Hall term in the crossed resistance of an irregular MoS₂ flake

1. Premises and conventions

I take a flat lamina of uniform thickness d in the xy plane. It fills a region Ω bounded by one closed curve without self-crossings, so Ω is simply connected. The edge is piecewise smooth, and the contacts sit on smooth pieces of it.

A uniform, steady field B ẑ is applied, where B may have either sign. I leave out the magnetic field of the measuring current. The current density J lies in the plane and does not depend on z, so I work with the sheet current K = J d.

The contacts 1, 2, 3, 4 follow one another counterclockwise along the edge, seen from +z. A current I > 0 enters at 1 and leaves at 3. Contacts 2 and 4 draw no current. I define

R₁₃,₂₄(B) = (V₂ − V₄)/I.

A contact is a point of the edge, and the net current crossing any curve inside Ω stays bounded, however close the curve comes to a contact.

The material is uniform and responds linearly: E = ρ̂ J, with a 2 × 2 resistivity matrix ρ̂(B). Its zero-field state is invariant under time reversal.

2. The material law

The flake lies with its c axis along z. The space group P6₃/mmc (compiled entry for 2H-MoS₂, arXiv:1605.07067) contains a sixfold screw axis along c. Applying the screw twice turns the crystal by θ = 2π/3 and shifts it by one full period c. Undoing that lattice shift leaves a pure rotation U by θ, which also leaves B ẑ unchanged. Rotating J must therefore rotate E in the same way, so ρ̂U = Uρ̂.

Let Q be the quarter turn, Qv = ẑ × v = (−v_y, v_x). Then U = cos θ + Q sin θ. Since sin θ ≠ 0, ρ̂ must commute with Q itself. Writing out the elements gives

Qρ̂ − ρ̂Q = [[−ρ_xy − ρ_yx, ρ_xx − ρ_yy], [ρ_xx − ρ_yy, ρ_xy + ρ_yx]] = 0.

Hence ρ_xx = ρ_yy = ρ and ρ_yx = −ρ_xy. I define the Hall coefficient for B ≠ 0 by ρ_yx = R_H B. The law becomes

E = ρ J + R_H B ẑ × J. (1)

The Joule heat per volume is J·E = ρJ², because ẑ × J is perpendicular to J. I take a dissipative conductor, so ρ > 0. For linear response with a time-reversal-invariant zero-field state, the Onsager–Casimir relation gives ρ_ij(B) = ρ_ji(−B). Thus ρ(B) and R_H(B) are both even in B.

3. A stream function for the current

In the steady state charge conservation gives ∇·K = 0 inside Ω. Since Ω is simply connected and no current enters in its interior, a single-valued stream function ψ exists with

K_x = ∂ψ/∂y, K_y = −∂ψ/∂x. (2)

Along a step (dx, dy), equation (2) gives dψ = K_x dy − K_y dx = K·(dy, −dx). The vector (dy, −dx) points to the right of the direction of travel. So ψ(Q′) − ψ(P′) is the net current that crosses a curve from P′ to Q′ from its left side to its right side.

Equation (2) also gives ẑ × K = (−K_y, K_x) = ∇ψ. I divide J = K/d into (1) and obtain

E = (ρ/d) K + (R_H B/d) ∇ψ. (3)

The Hall part of the electric field is a pure gradient. The field B is steady, so the z component of ∇ × E vanishes. The curl of ∇ψ vanishes as well, and ρ is uniform, which leaves

0 = (ρ/d)(∂K_y/∂x − ∂K_x/∂y) = −(ρ/d) ∇²ψ.

Because ρ > 0, ψ is harmonic: ∇²ψ = 0 in Ω. Neither B nor R_H remains in this equation.

4. Edge values

No current crosses the edge between the current contacts. Hence ψ is constant on the edge arc from 1 through 2 to 3, and constant on the arc from 3 through 4 to 1.

To find the difference of the two constants, I draw a curve inside Ω from 2 to 4. I close it by following the edge counterclockwise from 4 through 1 to 2. The closed path runs counterclockwise, so the piece of Ω it encloses is on the left of the curve from 2 to 4. That piece has contact 1 on its edge and contact 3 outside. The whole current I entering at 1 must leave it through the curve, from left to right. Therefore

ψ(4) − ψ(2) = I. (4)

An additive constant in ψ does not change K. I set ψ = 0 on the arc with contact 2 and ψ = I on the arc with contact 4.

5. The magnetic field does not change the current pattern

I need to show that these edge values fix ψ in spite of the jumps at contacts 1 and 3. Suppose two bounded harmonic functions have the same edge values away from those points p₁ and p₃. Their difference u is bounded, harmonic, and zero on the edge except possibly at p₁ and p₃.

Let D exceed the diameter of Ω and let ε > 0. The function

g = ε [ln(D/|r − p₁|) + ln(D/|r − p₃|)]

is harmonic and positive in Ω, and it grows without bound at p₁ and p₃. So g − u is nonnegative in the limit at every edge point. The minimum principle for harmonic functions gives u ≤ g throughout Ω. At a fixed interior point I let ε → 0 and get u ≤ 0. The same argument for −u gives u ≥ 0. Thus u = 0.

It follows that ψ = Iχ, where χ depends on the outline and on the positions of contacts 1 and 3, but not on B, ρ or R_H. By (2), K is the same with and without the magnetic field.

6. The voltage and the theorem

With E = −∇V, the voltage is V₂ − V₄ = ∫₂⁴ E·dl. I insert (3) and then (4):

V₂ − V₄ = (ρ/d) ∫₂⁴ K·dl + (R_H B/d)[ψ(4) − ψ(2)]
= (ρ/d) ∫₂⁴ K·dl + R_H B I/d.

The remaining integral does not depend on the path, because K has no curl in the simply connected region. I define the pure number G = (1/I) ∫₂⁴ K·dl. By section 5 it is fixed by the outline and the contact positions. Division by I gives

R₁₃,₂₄(B) = ρ(B) G/d + R_H(B) B/d. (5)

The first term is even in B and the second is odd. Field reversal therefore isolates the Hall term:

[R₁₃,₂₄(B) − R₁₃,₂₄(−B)]/2 = R_H(B) B/d. (6)

If in addition ρ(B) = ρ(0), subtraction of the zero-field value gives

ΔR₁₃,₂₄ = R₁₃,₂₄(B) − R₁₃,₂₄(0) = R_H B/d. (7)

This is the van der Pauw Hall theorem. Neither the outline nor the contact positions appear in (6) and (7); the alternating order of current and voltage contacts has entered through (4). Exchanging contacts 2 and 4 reverses the sign. If ρ does change with field, (5) adds [ρ(B) − ρ(0)]G/d to the difference in (7), while (6) keeps its form.

7. The geometric number G

For a numerical flake I want G explicitly. By the Riemann mapping theorem, an analytic one-to-one map w(ζ), with w = x + iy, takes the disk |ζ| < 1 onto Ω. For an edge without self-crossings, Carathéodory's theorem extends the map continuously and one-to-one to the edge. The contacts become ζ_k = exp(iθ_k), with θ₁ < θ₂ < θ₃ < θ₄ < θ₁ + 2π.

Since K has no curl, K = ∇u for some function u. Together with (2) this gives the Cauchy–Riemann equations ∂u/∂x = ∂ψ/∂y and ∂u/∂y = −∂ψ/∂x. So F = u + iψ is analytic, and dF/dw = K_x − iK_y. I claim that

F = (I/π) ln[(ζ − ζ₁)/(ζ − ζ₃)], (8)

up to a constant. On the circle ζ = exp(iθ) I have

ζ/(ζ − ζ_k) = 1/(1 − exp[i(θ_k − θ)]) = 1/2 + (i/2) cot[(θ_k − θ)/2].

Hence dψ/dθ = Re(ζ dF/dζ) = (I/π)(1/2 − 1/2) = 0 between the contacts, as the edge condition requires. The fraction in (8) maps the disk onto a half-plane, so its argument spans an interval of length π. Thus ψ is bounded and its two edge values differ by I. Near ζ₁, u rises away from the contact, so the current flows into the lamina there. The uniqueness proof of section 5 now confirms (8).

The real part of [F(4) − F(2)]/I is G:

G = (1/π) ln |(ζ₄ − ζ₁)(ζ₂ − ζ₃)/[(ζ₄ − ζ₃)(ζ₂ − ζ₁)]|.

With |ζ_j − ζ_k| = 2|sin[(θ_j − θ_k)/2]| this becomes

G = (1/π) ln{ sin[(θ₄ − θ₁)/2] sin[(θ₃ − θ₂)/2] / ( sin[(θ₂ − θ₁)/2] sin[(θ₄ − θ₃)/2] ) }. (9)

A second measurement follows from the same formulas. I send the current from 2 to 4 and read V₁ − V₃. The exchange leaves the absolute value inside the logarithm unchanged, so G is the same. A curve from 1 to 3 has contact 2 on its right, so the current now crosses from right to left and the Hall term changes sign:

R₂₄,₁₃(B) = ρG/d − R_H B/d. (10)

Half the difference R₁₃,₂₄(B) − R₂₄,₁₃(B) is thus R_H B/d, obtained at one value of the field.

8. Numerical illustration: an irregular MoS₂ flake

I take a flake 8 periods thick along c. The compiled value c = 12.294 Å (300 K, arXiv:1605.07067) gives d = 9.84 nm.

For transport I use a model with one kind of electron, an assumed density n = 2 × 10¹⁸ cm⁻³ and an assumed mobility μ = 60 cm²/(V s). With effective mass m*, relaxation time τ and μ = eτ/m*, the steady force balance is

−e(E + v × B ẑ) = m*v/τ.

Inserting v = −J/(ne) gives E = J/(neμ) + (B/(ne)) J × ẑ. Since J × ẑ = −ẑ × J, comparison with (1) yields

ρ = 1/(neμ), R_H = −1/(ne).

In this model ρ does not depend on B, so (7) applies as well as (6). The values are ρ/d = 5.29 × 10⁴ Ω and R_H = −3.12 cm³/C.

For the outline I choose the image of the unit circle under

w = ℓ(ζ + pζ² + iqζ³), p = 0.2, q = 0.1,

with a length ℓ that sets the size. On the closed disk |ζ² − ζ′²| ≤ 2|ζ − ζ′| and |ζ³ − ζ′³| ≤ 3|ζ − ζ′|. So |w(ζ) − w(ζ′)| ≥ ℓ(1 − 2p − 3q)|ζ − ζ′|. Here 2p + 3q = 0.700 is below 1, and the edge does not cross itself. The contacts lie at θ₁ = 10°, θ₂ = 75°, θ₃ = 200° and θ₄ = 290°. Equation (9) gives G = 0.129.

As a check I integrate the full field (3) numerically inside the flake, along the image of the straight chord from ζ₂ to ζ₄. The current there is

K_x − iK_y = (I/π)[1/(ζ − ζ₁) − 1/(ζ − ζ₃)]/(dw/dζ).

The length ℓ cancels between K and dl. At B = ±1.5 T the integration gives

R₁₃,₂₄(+B) = 6357.3 Ω
R₁₃,₂₄(−B) = 7309.3 Ω
half the difference = -476.0 Ω.

The theorem gives R_H B/d = -476.0 Ω, in agreement.

Now I move contact 2 along the edge to 120° and leave everything else in place. G becomes −0.108, so the zero-field resistance changes sign. The two readings become

R₁₃,₂₄(+B) = -6162.7 Ω
R₁₃,₂₄(−B) = -5210.8 Ω
half the difference = -476.0 Ω.

The Hall term has stayed the same. Its magnitude returns the sheet density of the model, nd = B/(e|ΔR₁₃,₂₄|) = 1.97 × 10¹² cm⁻², without any use of the outline or the contact angles.

The crossed resistance R₁₃,₂₄ from (5) is plotted against the angle θ₂ of contact 2 for B = ±1.5 T, with the flake and its material parameters unchanged and the other contacts held at θ₁ = 10°, θ₃ = 200° and θ₄ = 290°. Both readings fall through zero as contact 2 moves toward contact 3, but the vertical distance between the curves stays the same. The horizontal line marks half their difference, R_H B/d = -476.0 Ω.

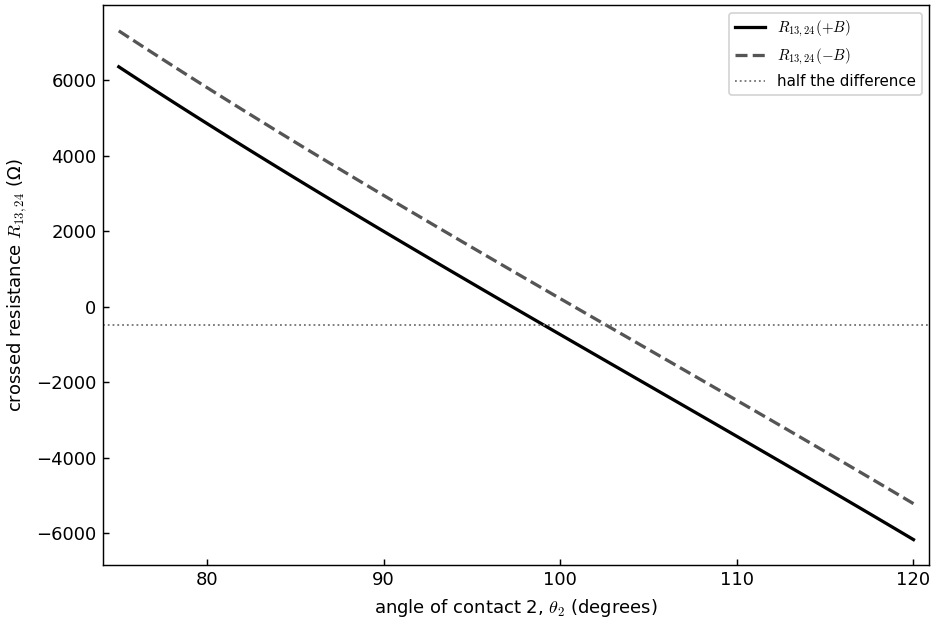

